# Crystallization of a thin molecular-glass film

**Student:** I have a film of thickness $h$ made of one molecular glass: a symmetric core with every protectable site protected. Crystals nucleate in it and spread. I want the crystalline fraction $X(t)$ and its dependence on $h$. My first thought is that $h$ drops out. Twice the thickness gives twice the nuclei, but also twice the volume to fill.

**Lecturer:** That argument needs the volume of one crystal to be independent of $h$. We'll test that after fixing the premises.

1. The film is the slab $0\le z\le h$, without lateral limits. It is entirely glass at $t=0$ and stays at one temperature from then on.
2. In remaining glass, point nuclei appear independently at a constant rate $I$ per unit volume and time. The surfaces add none.
3. A crystal front moves into glass at constant speed $u$ in every direction. It stops at another crystal or at a film surface. Crystallization changes no volumes.
4. $I$ and $u$ are the same for every thickness we compare.

The core's symmetry and its protecting groups enter this model through $I$ and $u$ alone.

**Student:** Then take a crystal much wider than the film. It is nearly a disc of radius $r$ and height $h$, so its volume is close to $\pi r^2h$.

**Lecturer:** And that volume is proportional to $h$. Doubling $h$ doubles the number of nuclei per unit area, while each disc covers the same area at the same age. The covered area therefore grows faster. Your cancellation belongs to crystals much smaller than the thickness, whose volume is $4\pi r^3/3$.

## Handling the overlaps

**Student:** Can I just add up the disc areas?

**Lecturer:** The sum counts overlaps twice and can exceed the film's area. Instead, pick a point $P$ and ask for the probability that it is still glass at time $t$.

**Student:** But nuclei appear in glass alone, so the number of nuclei depends on how much has already crystallized. That looks circular.

**Lecturer:** We remove the circularity by adding fictitious attempts inside the crystals, at the same rate $I$. All attempts together then form a Poisson process with constant density $I$ in space and time. Attempt $i$, at position $\mathbf x_i$ and time $\tau_i$, would reach $P$ in free growth at

$$T_i(P)=\tau_i+\frac{|P-\mathbf x_i|}{u}.$$

The claim is that $P$ is crystalline at time $t$ exactly when some attempt has $T_i(P)\le t$.

**Student:** A fictitious attempt could satisfy that inequality without any real crystal being there. A real crystal could also be blocked on its way to $P$.

**Lecturer:** Both objections fail for the same reason. Among the attempts with $T_i(P)\le t$, whose number is finite with probability one, let $i$ be the earliest to reach $P$. Ties have probability zero. Suppose another attempt $j$ reached some point $Q$ on the straight segment from $\mathbf x_i$ to $P$ before $i$ did. By the triangle inequality,

$$T_j(P)\le T_j(Q)+\frac{|P-Q|}{u}<T_i(Q)+\frac{|P-Q|}{u}=T_i(P).$$

This contradicts the choice of $i$. So no other crystal occupies any point of the segment before $i$ arrives. With $Q=\mathbf x_i$ this says that $i$ was born in glass and is real. With $Q$ further along it says that $i$ is not blocked. The slab is convex, so the segment lies inside the film.

**Student:** And the converse?

**Lecturer:** If $P$ is crystalline, a real crystal reached it along a path at least as long as the straight segment, at speed $u$. Its free arrival time is therefore no later than $t$. The claim holds in both directions.

## From attempts to a probability

**Student:** So $P$ stays glass if no attempt was made close enough and early enough.

**Lecturer:** Yes. Let $N(z,t)$ be the mean number of attempts that could have reached a point at height $z$ by time $t$. Divide the relevant region of space and time into $M$ cells, each with mean $N/M$. For large $M$, a cell is empty with probability $1-N/M$ up to terms that vanish faster than $1/M$. The cells are independent, so

$$P_{\text{glass}}(z,t)=\lim_{M\to\infty}\left(1-\frac NM\right)^M=e^{-N(z,t)}.$$

Averaging over the thickness gives

$$X(t)=\frac1h\int_0^h\left[1-e^{-N(z,t)}\right]dz.$$

**Student:** That is an expected fraction. Why should one film show it?

**Lecturer:** Points further apart than $2ut$ depend on attempts in separate regions, so their states are independent. Over a laterally unlimited film, the law of large numbers makes the area average equal to the expectation.

## Counting the attempts

**Student:** Now I need $N$. An attempt of age $s=t-\tau$ reaches $P$ if it lies within a distance $us$.

**Lecturer:** So it must lie in the part of a ball of radius $us$ about $P$ that is inside the slab. Cut this region into horizontal slices. The slice at height $z'$ is a disc with squared radius $u^2s^2-(z'-z)^2$, if that is positive, and is empty otherwise. Writing $(a)_+$ for the larger of $a$ and 0, we have

$$N(z,t)=I\int_0^t ds\int_0^h dz'\,\pi\left[u^2s^2-(z'-z)^2\right]_+ .$$

**Student:** In a thin film I'd drop $(z'-z)^2$. But young crystals are smaller than $h$, however thin the film is. At small $s$ that step is wrong.

**Lecturer:** Then let's bound their effect. For every $s$, young or old,

$$u^2s^2-(z'-z)^2\;\le\;\left[u^2s^2-(z'-z)^2\right]_+\;\le\;u^2s^2 .$$

The right-hand side integrates to

$$N_0(t)=\pi Ih\int_0^t u^2s^2\,ds=\frac{\pi}{3}Ihu^2t^3 .$$

For the left-hand side we need

$$\int_0^h(z'-z)^2dz'=\frac{z^3+(h-z)^3}{3}\le\frac{h^3}{3}.$$

The inequality holds because $a^3+b^3\le(a+b)^3$ for non-negative $a$ and $b$. The subtracted term is thus at most $\pi Ih^3t/3$, and

$$N_0(t)\left[1-\left(\frac{h}{ut}\right)^2\right]\le N(z,t)\le N_0(t).$$

**Student:** So the young crystals are covered by the bound, and the height $z$ has disappeared from it.

**Lecturer:** That lets us carry the bounds through the thickness average:

$$1-\exp\left\{-N_0\left[1-\left(\frac{h}{ut}\right)^2\right]\right\}\le X(t)\le1-e^{-N_0}.$$

Now let $h/(ut)\to0$ while $N_0$ stays fixed. Both sides approach the same value, which gives the thin-film law

$$\boxed{X(t)=1-\exp\left(-\frac{\pi}{3}Ihu^2t^3\right)}$$

**Student:** Can I read the exponent 3 directly?

**Lecturer:** Two powers of time come from the area of a disc and one from the continuing supply of nuclei. The units agree too: $I$ carries $\text{length}^{-3}\,\text{time}^{-1}$, and $hu^2t^3$ carries $\text{length}^{3}\,\text{time}$.

## The time to a chosen fraction

**Student:** For a target fraction $X_*$ between 0 and 1, I take the logarithm and solve for the time.

**Lecturer:** With $L=-\ln(1-X_*)$, the thin-film law gives

$$t_0=\left(\frac{3L}{\pi Ihu^2}\right)^{1/3}\propto h^{-1/3}.$$

**Student:** That is the time in the limit. My film has a finite thickness, so how far can its real crossing time $t_*$ be from $t_0$?

**Lecturer:** Within our premises we can bracket it. $X(t)$ increases steadily with time, because $N(z,t)$ does at every height. The upper bound on $X$ says that the film has reached at most $X_*$ at $t_0$, so $t_*\ge t_0$.

For the other side, define

$$\varepsilon=\frac{h}{ut_0},\qquad \sigma=\frac{t}{t_0}.$$

Since $N_0(t)=L\sigma^3$, the lower bound on $N$ becomes $L(\sigma^3-\varepsilon^2\sigma)$. The target is certainly reached once $\sigma^3-\varepsilon^2\sigma\ge1$. Try $\sigma=1+a$ with $a=\varepsilon^2/3$:

$$(1+a)^3-3a(1+a)=1+a^3\ge1 .$$

The condition is met, and therefore

$$t_0\le t_*\le t_0\left(1+\frac{\varepsilon^2}{3}\right).$$

**Student:** But $\varepsilon$ contains $t_0$, which itself depends on $h$. Can I state the thin-film condition without a time in it?

**Lecturer:** Insert $t_0^3$ into $\varepsilon^3$:

$$\varepsilon^3=\frac{h^3}{u^3t_0^3}=\frac{\pi Ih^4}{3Lu}.$$

For a fixed target, the limit is $h\ll(Lu/I)^{1/4}$. Making the film thinner lengthens $t_0$ and lowers $\varepsilon$ as $h^{4/3}$. The fractional width of the bracket falls as $h^{8/3}$.

## Two tests of the thickness dependence

**Student:** Let me try my original cancellation in the opposite limit. Suppose $P$ is further than $ut$ from both surfaces.

**Lecturer:** Then every ball about $P$ is complete, and

$$N_{\text{bulk}}=I\int_0^t\frac{4\pi}{3}u^3s^3\,ds=\frac{\pi}{3}Iu^3t^4 .$$

Here $h$ is absent, as you expected. The ratio of the two expressions is $N_0/N_{\text{bulk}}=h/(ut)$, so they cross at $ut=h$, when the radius of the oldest possible crystal equals the film thickness.

**Student:** And if I replace premise 2, so that the nuclei form at the substrate alone, at a rate $J$ per unit area?

**Lecturer:** All attempts then sit at $z'=0$, and

$$N(z,t)=J\int_0^t\pi\left[u^2s^2-z^2\right]_+ds .$$

The same bounding step puts this between $\pi Ju^2t^3/3-\pi Jh^2t$ and $\pi Ju^2t^3/3$. The relative gap is $3h^2/(ut)^2$, which vanishes in the thin-film limit. The power $t^3$ survives, but the factor $h$ is gone, and the time to a given fraction no longer depends on thickness.

**Student:** So a $t^3$ law by itself can't tell me where the nuclei form. The thickness dependence separates these two cases.

**Lecturer:** Within this model, yes. Volume nucleation gives $h^{-1/3}$ and substrate nucleation gives $h^0$, provided that $I$, $J$ and $u$ don't change with thickness.

## A film of 100 nm

**Student:** Let's put in numbers for my film, with $h=$ 100 nm and a target fraction $X_*=$ 0.01.

**Lecturer:** We treat the symmetric, fully protected core as a model glass. Its assumed nucleation rate is $I=$ 10⁸ cm$^{-3}$ s$^{-1}$, and its assumed growth speed is $u=$ 1 nm/s. The logarithm is $L=$ 0.01005, and the thin-film time is

$$t_0=\left(\frac{3L}{\pi Ihu^2}\right)^{1/3},$$

which comes to 986 s.

**Student:** Is the film thin enough for that?

**Lecturer:** By then the oldest possible crystal has a radius $ut_0=$ 986 nm, so $\varepsilon=$ 0.101. The bracket puts the crossing time of the finite film between 986 s and 990 s. The fractional width of that interval is at most $\varepsilon^2/3=$ 0.0034.

**Student:** I'd like to check the result by counting discs.

**Lecturer:** Up to $t_0$ there have been $Iht_0=$ 9.86 × 10⁵ attempts per cm$^2$. Their birth times are uniform between 0 and $t_0$, so the mean free disc area is

$$\frac1{t_0}\int_0^{t_0}\pi u^2s^2\,ds=\frac{\pi u^2t_0^2}{3},$$

or 1.02 × 10⁶ nm$^2$. Multiplying the two gives a summed coverage of 0.01005, which is $L$. The overlap correction $1-e^{-L}$ brings it back to the target 0.01.

**Student:** And a film of 50 nm with the same $I$ and $u$?

**Lecturer:** Its thin-film time is 1240 s, longer by the factor $2^{1/3}=$ 1.26. Halving the thickness halves the nuclei per unit area, and the discs need that extra time to cover the same fraction. These times belong to the model with its assumed $I$ and $u$. The factor $2^{1/3}$ follows from the thin-film law for any values of $I$ and $u$ that are the same in both films.

The thickness $h$ is varied in the plot below, which shows the crystalline fraction at the fixed time $t=$ 986 s, with $I=$ 10⁸ cm$^{-3}$ s$^{-1}$ and $u=$ 1 nm/s. The full thickness average follows the thin-film law as long as $h$ is well below $ut$, and in thick films it approaches the bulk value, which does not depend on $h$. The two limits cross at $h=ut=$ 986 nm, where the full result lies below both.

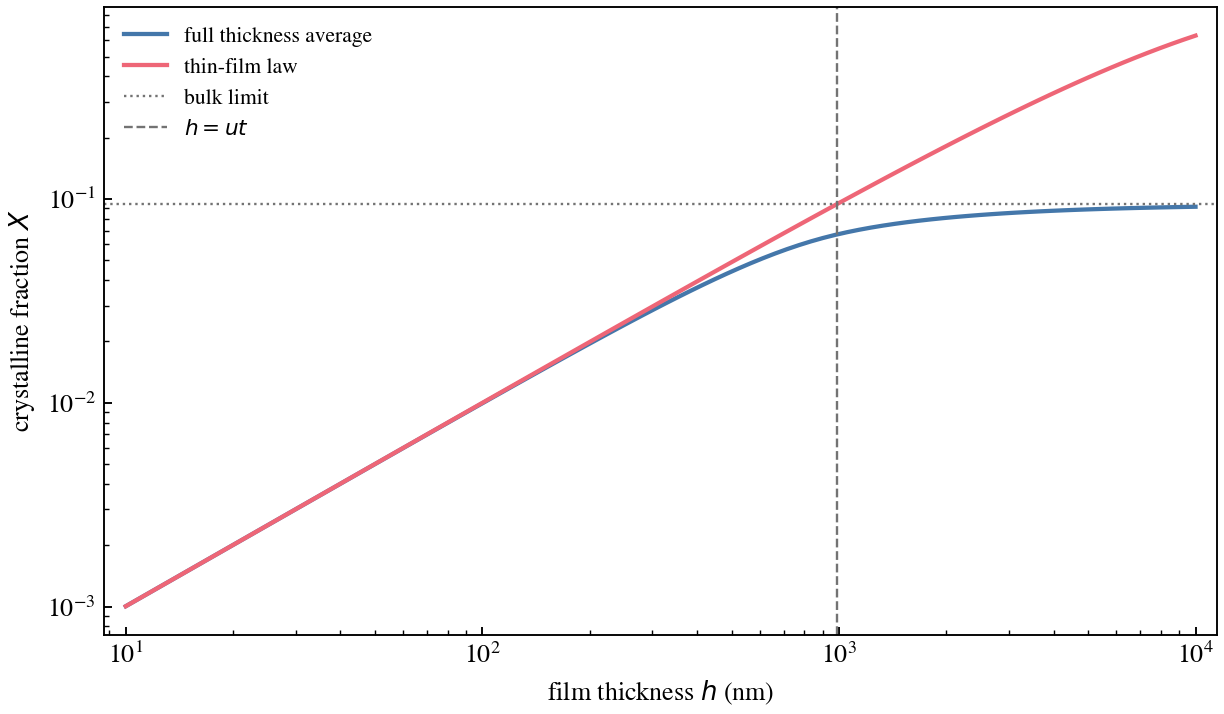

